\section*{Gratings, hole arrays and surface plasmons: an office hour}

\textbf{Conventions.} Fields vary in time as $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$ with the vacuum wavelength $\lambda$. A grating has period $P$ along $x$ and grooves along $y$; $z$ is its normal. Light arrives from air, whose index is set to 1, in the $xz$ plane at an angle $0\le\theta<\pi/2$ from the normal, with in-plane wave number $+k_0\sin\theta$. All media are linear and nonmagnetic.

\subsection*{Problem 1: which in-plane wave numbers can appear?}

Find the in-plane wave numbers of the light scattered by the grating.

\textbf{Solution.}

\textbf{Student:} The groove profile is arbitrary. I would expect a continuous spread of wave numbers.

\textbf{Lecturer:} Use the period, not the profile. Moving along $x$ by $P$ leaves the structure unchanged and multiplies the incident wave by $e^{ik_0P\sin\theta}$. Take as a premise that the incident wave fixes the total field $F$ uniquely. By linearity the total field then gains the same factor:
\begin{equation}
F(x+P)=e^{ik_0P\sin\theta}\,F(x).
\end{equation}

\textbf{Student:} That relates two points one period apart. It does not yet give me a spectrum.

\textbf{Lecturer:} Define $u(x)=F(x)\,e^{-ik_0x\sin\theta}$. The two phase factors cancel, so $u(x+P)=u(x)$, and $u$ has a Fourier series in $e^{2\pi imx/P}$ with integer $m$. Hence $F$ contains the discrete wave numbers
\begin{equation}
k_m=k_0\sin\theta+\frac{2\pi m}{P},\qquad m=0,\pm1,\pm2,\dots
\end{equation}
The profile sets the amplitudes of these orders, and the period sets their positions.

\subsection*{Problem 2: the Rayleigh anomaly}

A dielectric half-space of real, wavelength-independent index $n_d\ge1$ borders the structure. It is either the air itself or the substrate behind a perforated film. At which wavelength does order $m\neq0$ stop propagating in it, and why does that leave a mark on a spectrum?

\textbf{Solution.}

\textbf{Lecturer:} The wave equation in the dielectric gives the normal component of order $m$:
\begin{equation}
k_{z,m}=k_0w,\qquad w=\sqrt{n_d^2-\left(\sin\theta+\frac{m\lambda}{P}\right)^2}.
\end{equation}
The order propagates for real $w$ and is evanescent for imaginary $w$. The border is $w=0$, which means
\begin{equation}
\left|k_0\sin\theta+\frac{2\pi m}{P}\right|=n_dk_0.
\end{equation}

\textbf{Student:} An absolute value gives two equations. Which one holds?

\textbf{Lecturer:} The sign of $m$ decides. For $m>0$ the bracket is positive. For $m<0$ a positive bracket is at most $\sin\theta$, which is less than $n_d$, so the bracket must equal $-n_d$. With $s=m/|m|$ both cases read
\begin{equation}
\lambda_R=\frac{P}{|m|}\left(n_d-s\sin\theta\right).
\end{equation}

\textbf{Student:} But an order that is about to disappear runs along the surface and carries no power away from it. Its loss should go unnoticed.

\textbf{Lecturer:} Look at the slope rather than the value. Put $\lambda=\lambda_R-\delta$ with small $\delta>0$. The bracket becomes $s(n_d-|m|\delta/P)$, and therefore
\begin{equation}
w^2=\frac{2n_d|m|}{P}\,\delta-\frac{m^2\delta^2}{P^2}.
\end{equation}
So $w$ starts as $\sqrt\delta$, and its slope diverges at $\delta=0$. A reflectance that is a smooth function of $\lambda$ and $w$, with a nonzero first derivative in $w$, inherits this divergent slope. That is the Rayleigh anomaly. The permittivity of the metal does not enter its position.

\subsection*{Problem 3: the wave bound to the metal}

Find the wave number of a surface plasmon polariton (SPP) on a flat interface between a dielectric, $\varepsilon_d=n_d^2$ at $z>0$, and a metal of permittivity $\varepsilon_m$ at $z<0$.

\textbf{Solution.}

\textbf{Lecturer:} Try a magnetic field along $y$ that decays on both sides:
\begin{equation}
H_y=A\,e^{ikx}\times
\begin{cases}
e^{-\kappa_dz}, & z>0,\\
e^{+\kappa_mz}, & z<0,
\end{cases}
\qquad \kappa_j^2=k^2-\varepsilon_jk_0^2 .
\end{equation}
$H_y$ is continuous by construction. The tangential field $E_x$ is proportional to $(1/\varepsilon)\,\partial_zH_y$, and its continuity requires
\begin{equation}
\frac{\kappa_d}{\varepsilon_d}=-\frac{\kappa_m}{\varepsilon_m}.
\end{equation}
Squaring and inserting $\kappa_j^2$ gives $k^2(\varepsilon_m^2-\varepsilon_d^2)=k_0^2\,\varepsilon_d\varepsilon_m(\varepsilon_m-\varepsilon_d)$, so
\begin{equation}
k_{\mathrm{spp}}=k_0\sqrt{\frac{\varepsilon_d\,\varepsilon_m}{\varepsilon_d+\varepsilon_m}} .
\end{equation}

\textbf{Student:} You squared an equation with a minus sign in it. The result may solve the equation with the wrong sign.

\textbf{Lecturer:} Check it for a lossless metal with $\varepsilon_m=-e$ and $e>\varepsilon_d$. Then
\begin{equation}
\kappa_d=\frac{\varepsilon_dk_0}{\sqrt{e-\varepsilon_d}},\qquad
\kappa_m=\frac{e\,k_0}{\sqrt{e-\varepsilon_d}} .
\end{equation}
Both are positive, and $\kappa_d/\varepsilon_d=\kappa_m/e$, which is the unsquared condition. Since $\kappa_d^2>0$, we also have $k_{\mathrm{spp}}>n_dk_0$.

\textbf{Student:} Then a plane wave in the dielectric cannot match it, because its in-plane wave number is at most $n_dk_0$.

\textbf{Lecturer:} On a flat interface that is so. The grating supplies the missing $2\pi m/P$.

\textbf{Student:} And if I turn the polarisation, so that the electric field lies along the grooves?

\textbf{Lecturer:} Then $E_y$ and $\partial_zE_y$ are continuous, which demands $-\kappa_d=\kappa_m$. Two decaying waves cannot satisfy that. The grating is uniform along $y$ and the light travels in the $xz$ plane, so the two polarisations do not mix. The plasmon needs the magnetic field along the grooves.

\subsection*{Problem 4: the resonant Wood anomaly}

For shallow grooves, take $k_{\mathrm{spp}}$ from the flat interface. Find the wavelength at which order $m$ excites the plasmon, and compare it with $\lambda_R$.

\textbf{Solution.}

\textbf{Student:} With losses $k_{\mathrm{spp}}$ is complex, while $k_m$ is real. They can never be equal.

\textbf{Lecturer:} They need not be. Write $k_{\mathrm{spp}}=k'+ik''$, and model the resonant amplitude by a pole with constant strength $C$:
\begin{equation}
|a_m|^2=\left|\frac{C}{|k_m|-k_{\mathrm{spp}}}\right|^2=\frac{|C|^2}{(|k_m|-k')^2+k''^2}.
\end{equation}
At fixed wavelength, as the angle is varied, this is largest at
\begin{equation}
\left|k_0\sin\theta+\frac{2\pi m}{P}\right|=\operatorname{Re}k_{\mathrm{spp}} .
\end{equation}
We adopt this as the definition of the resonance. The modulus covers both directions of travel, since the flat interface carries the same wave along $-x$.

\textbf{Student:} So I replace $n_d$ by a plasmon index in the Rayleigh formula?

\textbf{Lecturer:} Yes, with $n_{\mathrm{spp}}=\operatorname{Re}k_{\mathrm{spp}}/k_0$, provided $n_{\mathrm{spp}}>\sin\theta$ so that the choice of sign carries over:
\begin{equation}
\lambda_W=\frac{P}{|m|}\left[n_{\mathrm{spp}}(\lambda_W)-s\sin\theta\right].
\end{equation}
The unknown stands on both sides, because $\varepsilon_m$ depends on wavelength. Subtracting $\lambda_R$ gives
\begin{equation}
\lambda_W-\lambda_R=\frac{P}{|m|}\left[n_{\mathrm{spp}}(\lambda_W)-n_d\right].
\end{equation}
Whenever $n_{\mathrm{spp}}>n_d$, the resonance lies to the red of the Rayleigh anomaly of the same order.

\textbf{Student:} How far to the red?

\textbf{Lecturer:} For the lossless metal, $n_{\mathrm{spp}}=n_d/\sqrt{1-n_d^2/e}$. To first order in $1/e$,
\begin{equation}
\lambda_W-\lambda_R\simeq\frac{P\,n_d^3}{2|m|\,e}.
\end{equation}
The gap closes as $e$ grows.

\textbf{Student:} If I fix the wavelength and turn the grating instead, does the plasmon come at the larger angle?

\textbf{Lecturer:} For $m>0$ it does, because $\sin\theta=n-m\lambda/P$ grows with the index $n$. For $m<0$ we have $\sin\theta=|m|\lambda/P-n$, and the plasmon comes at the smaller angle.

\subsection*{Problem 5: a square array of holes}

A contact metal film on an oxide is perforated by a square array of small holes with period $P$. Light falls at normal incidence. Find the plasmon resonances at the oxide face, and the period that puts the $(1,0)$ resonance at 850 nm.

\textbf{Solution.}

\textbf{Lecturer:} Repeat Problem 1 along $x$ and along $y$. At normal incidence the in-plane wave vectors are $(2\pi/P)(i,j)$ with integers $i,j$ that are not both zero. Take the film thick enough for its two faces to be treated separately, and the holes small enough for the flat-interface $k_{\mathrm{spp}}$ to be used. Matching lengths gives
\begin{equation}
\frac{2\pi}{P}\sqrt{i^2+j^2}=\frac{2\pi}{\lambda}\,n_{\mathrm{spp}}
\quad\Longrightarrow\quad
\lambda_{ij}=\frac{P\,n_{\mathrm{spp}}(\lambda_{ij})}{\sqrt{i^2+j^2}} .
\end{equation}
If the resonant term dominates the field that passes the holes, the transmission peaks near $\lambda_{ij}$. The Rayleigh wavelength has $n_d$ in place of $n_{\mathrm{spp}}$.

\textbf{Student:} Then the $(1,1)$ peak sits at the $(1,0)$ wavelength divided by $\sqrt2$.

\textbf{Lecturer:} That needs the same $n_{\mathrm{spp}}$ at both wavelengths. In general
\begin{equation}
\frac{\lambda_{10}}{\lambda_{11}}=\sqrt2\,\frac{n_{\mathrm{spp}}(\lambda_{10})}{n_{\mathrm{spp}}(\lambda_{11})}.
\end{equation}

\textbf{Student:} And the period?

\textbf{Lecturer:} Take a model film with an assumed $\varepsilon_m=-30$ at the target wavelength, and an assumed oxide index of 1.45. Then
\begin{equation}
n_{\mathrm{spp}}=1.504,\qquad P=\frac{\lambda_{10}}{n_{\mathrm{spp}}}=565.3\ \mathrm{nm}.
\end{equation}
The Rayleigh wavelength of the same order is $Pn_d=819.7$ nm, on the blue side of the resonance.

\subsection*{Problem 6: the gold-coated grating}

A gold-coated grating has 1200 lines per mm and shallow grooves, and it borders air. Find the first-order Rayleigh and plasmon wavelengths at normal incidence and at $\sin\theta=0.2$, which is $\theta=11.5^\circ$.

\textbf{Solution.}

\textbf{Student:} The period is the inverse of the line density, $P=833.3$ nm. With $n_d=1$, I get the Rayleigh wavelengths without knowing anything about the coating.

\textbf{Lecturer:} Right. For the plasmon we need a permittivity. Treat the coating as thick enough to act as a half-space, and describe it by a Drude model in the photon energy $E=hc/\lambda$:
\begin{equation}
\varepsilon_m(E)=\varepsilon_\infty-\frac{E_p^2}{E(E+i\Gamma)} .
\end{equation}
The parameters are assumed: $\varepsilon_\infty=9$, $E_p=9$ eV and $\Gamma=0.07$ eV. The plasmon wavelengths below belong to this model coating.

\textbf{Student:} Then $\lambda_W$ appears on both sides, and on the right it sits inside a complex square root.

\textbf{Lecturer:} So solve for the number $x=\lambda_W/P$. In first order,
\begin{equation}
x+s\sin\theta=\operatorname{Re}\sqrt{\frac{\varepsilon_m}{1+\varepsilon_m}}\,,\qquad E=\frac{hc}{Px}.
\end{equation}
A numerical root search gives the following table.

\begin{center}
\begin{tabular}{cccccc}
\hline
$m$ & $\sin\theta$ & $\lambda_R$ (nm) & $n_{\mathrm{spp}}$ & $\lambda_W$ (nm) & $\lambda_W-\lambda_R$ (nm)\\
\hline
$+1$ & 0.2 & 666.7 & 1.0320 & 693.4 & 26.7\\
$\pm1$ & 0 & 833.3 & 1.0177 & 848.1 & 14.8\\
$-1$ & 0.2 & 1000.0 & 1.0114 & 1009.5 & 9.5\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} At normal incidence there is one line, and tilting splits it in two. Why are the gaps in the last column unequal, when all three rows have the same $P$ and $|m|$?

\textbf{Lecturer:} The gap is $P(n_{\mathrm{spp}}-1)$, and $n_{\mathrm{spp}}$ is taken at a different wavelength in each row. In this model $\operatorname{Re}\varepsilon_m$ is less negative at the shorter wavelength, so the $m=+1$ row has the largest gap. Its value there is $\operatorname{Re}\varepsilon_m=-16.3$. The first-order estimate of Problem 4, with $e=-\operatorname{Re}\varepsilon_m$, gives 25.6 nm, within a tenth of the tabulated gap.

The plasmon wavelength $\lambda_W$ lies above the Rayleigh wavelength $\lambda_R$ of the same order at every tilt plotted here, for $m=+1$ and for $m=-1$. Both are drawn against $\sin\theta$ for the model coating in air, with the period fixed at $P=833.3$ nm and the Drude parameters unchanged. As the tilt grows from normal incidence, the two orders move apart, and the gap widens for $m=+1$ while it narrows for $m=-1$.

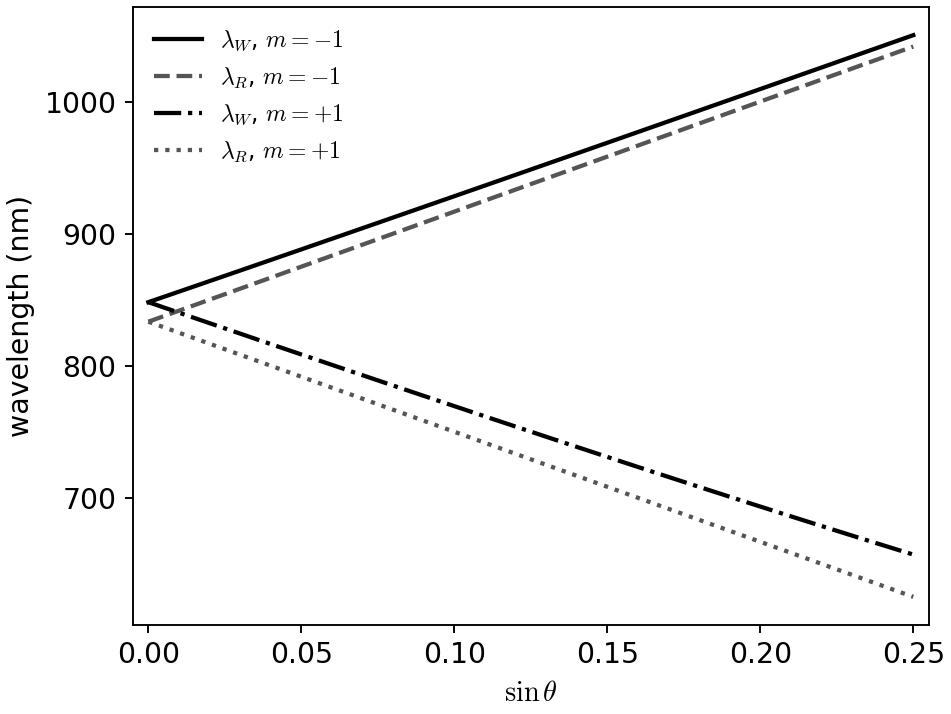

\textbf{Student:} Suppose I use a source fixed at the $m=+1$ resonance, 693.4 nm, and rotate the grating. Can I tell the two anomalies apart?

\textbf{Lecturer:} The Rayleigh anomaly comes at $\sin\theta=1-\lambda/P$, which is $\theta=9.67^\circ$. The plasmon comes at $\theta=11.5^\circ$, the larger angle, as Problem 4 requires for $m>0$. Polarisation separates them too: with the electric field along the grooves, the Rayleigh condition stays where it is, and the plasmon resonance is absent.